\paragraph{On the equation being solved.}
The substrate is uniformly doped p-type silicon with Boltzmann carriers. Potentials are in units of $\phi_t=k_BT/q_e$, with $q_e$ the elementary charge. The surface potential $x_s$ is the root below $x_g=(V_G-V_{FB})/\phi_t$ of
\begin{equation}
f(x)=(x_g-x)^2-G^2\left(x-1+De^{x}\right).
\end{equation}
Here $G=\sqrt{2q_e\varepsilon_sN_A/\phi_t}/C_{ox}$, and $D=e^{-2u_F}$ with $u_F=\ln(N_A/n_i)$ for zero channel-to-bulk voltage. From a start $x_0<x_g$, the second-order result is
\begin{equation}
x_2=x_0+\delta_2,\qquad \delta_2=\frac{2q}{p+\sqrt{p^2-2qr}},
\end{equation}
where, with $A=G^2De^{x_0}$,
\begin{equation}
q=f(x_0),\quad p=-f'(x_0)=2(x_g-x_0)+G^2+A,\quad r=f''(x_0)=2-A.
\end{equation}

\paragraph{Where the assumption enters.}
The formula assumes that the curvature of $f$ keeps its starting value $r$ over the whole step. Then $f(x_0+\delta)=0$ becomes
\begin{equation}
q-p\delta+\tfrac12 r\delta^2=0 .
\end{equation}
Of its two roots, $\delta_2$ is the one that vanishes with $q$, since $p>0$. Writing it with the square root in the denominator avoids subtracting two nearly equal numbers when $q$ is small.

\paragraph{What the assumption leaves out.}
The square in $f$ has no third derivative, so the entire remainder comes from the electron term. For the true step $\delta=x_s-x_0$,
\begin{equation}
q-p\delta+\tfrac12 r\delta^2=A\,S(\delta),\qquad S(\delta)=e^{\delta}-1-\delta-\tfrac12\delta^2 .
\end{equation}
Subtract the quadratic equation satisfied by $\delta_2$ and factor the difference:
\begin{equation}
(\delta_2-\delta)\left[p-\tfrac12 r(\delta+\delta_2)\right]=A\,S(\delta).
\end{equation}

\paragraph{The first correction.}
For small $\delta$, $S=\delta^3/6+O(\delta^4)$ and the bracket is $p+O(\delta)$. Hence
\begin{equation}
x_2-x_s=\frac{A\,\delta^3}{6p}+O(\delta^4).
\end{equation}
The quadratic step overshoots the root at this order, from either side. Since $\delta_2$ and $\delta$ differ at third order, $\delta_2$ may replace $\delta$ in the correction:
\begin{equation}
x_3=x_2-\frac{A\,\delta_2^3}{6p}.
\end{equation}

The cubic leading term is plotted against the full error $x_2-x_s$ for starts on both sides of the root, with $G=$ 0.5, an assumed $u_F=$ 11.5 and $x_g=$ 25.4 held fixed and $A$ and $p$ evaluated at each start. Both curves change sign with $\delta$, which is the overshoot from either side, and they merge as $\delta\to0$. For longer steps the leading term overstates the size of the error when the start is above the root ($\delta<0$) and understates it when the start is below.

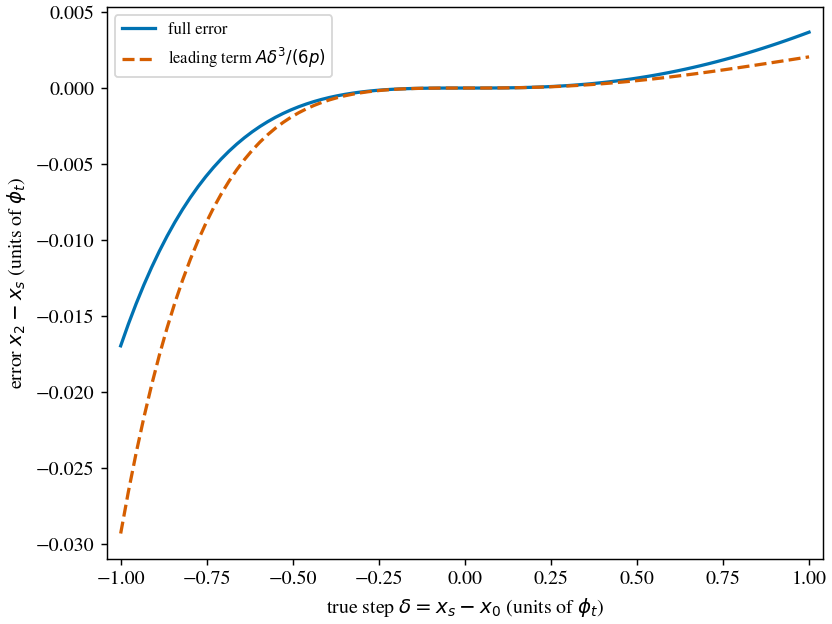

\paragraph{Why the leading error is below $|e_0|^3/6$.}
Let $e_0=x_0-x_s=-\delta$ be the starting error. Because $p-A=2(x_g-x_0)+G^2>0$, the factor $\epsilon=A/p$ is less than 1. The leading error is $\epsilon|e_0|^3/6$, so it stays below $|e_0|^3/6$ for any nonzero $e_0$.

\paragraph{What weak inversion adds.}
Start from the depletion solution, obtained by dropping $De^x$ (for $x_g>1$):
\begin{equation}
x_0=x_g+\frac{G^2}{2}-G\sqrt{x_g-1+\frac{G^2}{4}} .
\end{equation}
It satisfies $(x_g-x_0)^2=G^2(x_0-1)$, so $q=-A$. For $D\to0$ at fixed $x_g$ and $G$, the step is therefore $\delta=-\epsilon+O(\epsilon^2)$, and
\begin{equation}
x_s-x_2=\frac{\epsilon^4}{6}+O(\epsilon^5).
\end{equation}
One factor $\epsilon$ comes from the changing curvature and three from the starting error.

Let weak inversion mean $u_F<x_0\le2u_F$. As the gate voltage varies,
\begin{equation}
\frac{d\ln\epsilon}{dx_0}=\frac{2G\sqrt{x_0-1}-G/\sqrt{x_0-1}+G^2}{p},
\end{equation}
which is positive for $x_0\ge3/2$. When $u_F>3/2$, the leading correction is thus largest at $x_0=2u_F$, where $De^{x_0}=1$ and
\begin{equation}
\epsilon_{\max}=\frac{G}{2\left(G+\sqrt{2u_F-1}\right)} .
\end{equation}

\paragraph{How large it is.}
Take $G=$ 0.5 at 300 K, with an assumed doping of 10¹⁵ cm$^{-3}$ and an assumed intrinsic density of 10¹⁰ cm$^{-3}$. With the static dielectric constant 11.7 of silicon (compiled value, Ioffe Institute), this $G$ corresponds to $C_{ox}=$ 0.00227 F/m$^2$. The model has $u_F=$ 11.5, so the maximum lies at the upper edge of weak inversion, reached at $x_g=$ 25.4.

There $\epsilon_{\max}=$ 0.0481, and the depletion start is too high by 0.0478, or 0.00123 V. The estimate $\epsilon_{\max}^4/6$ gives a correction of 8.95 × 10⁻⁷, or 2.31 × 10⁻⁸ V. Solving $f(x)=0$ numerically gives $x_s-x_2=$ 8.50 × 10⁻⁷, or 2.20 × 10⁻⁸ V.

The bound $|e_0|^3/6$ would allow 1.82 × 10⁻⁵. Using $x_3$ instead of $x_2$ reduces the magnitude of the error to 2.41 × 10⁻⁸, less than a tenth of its previous value.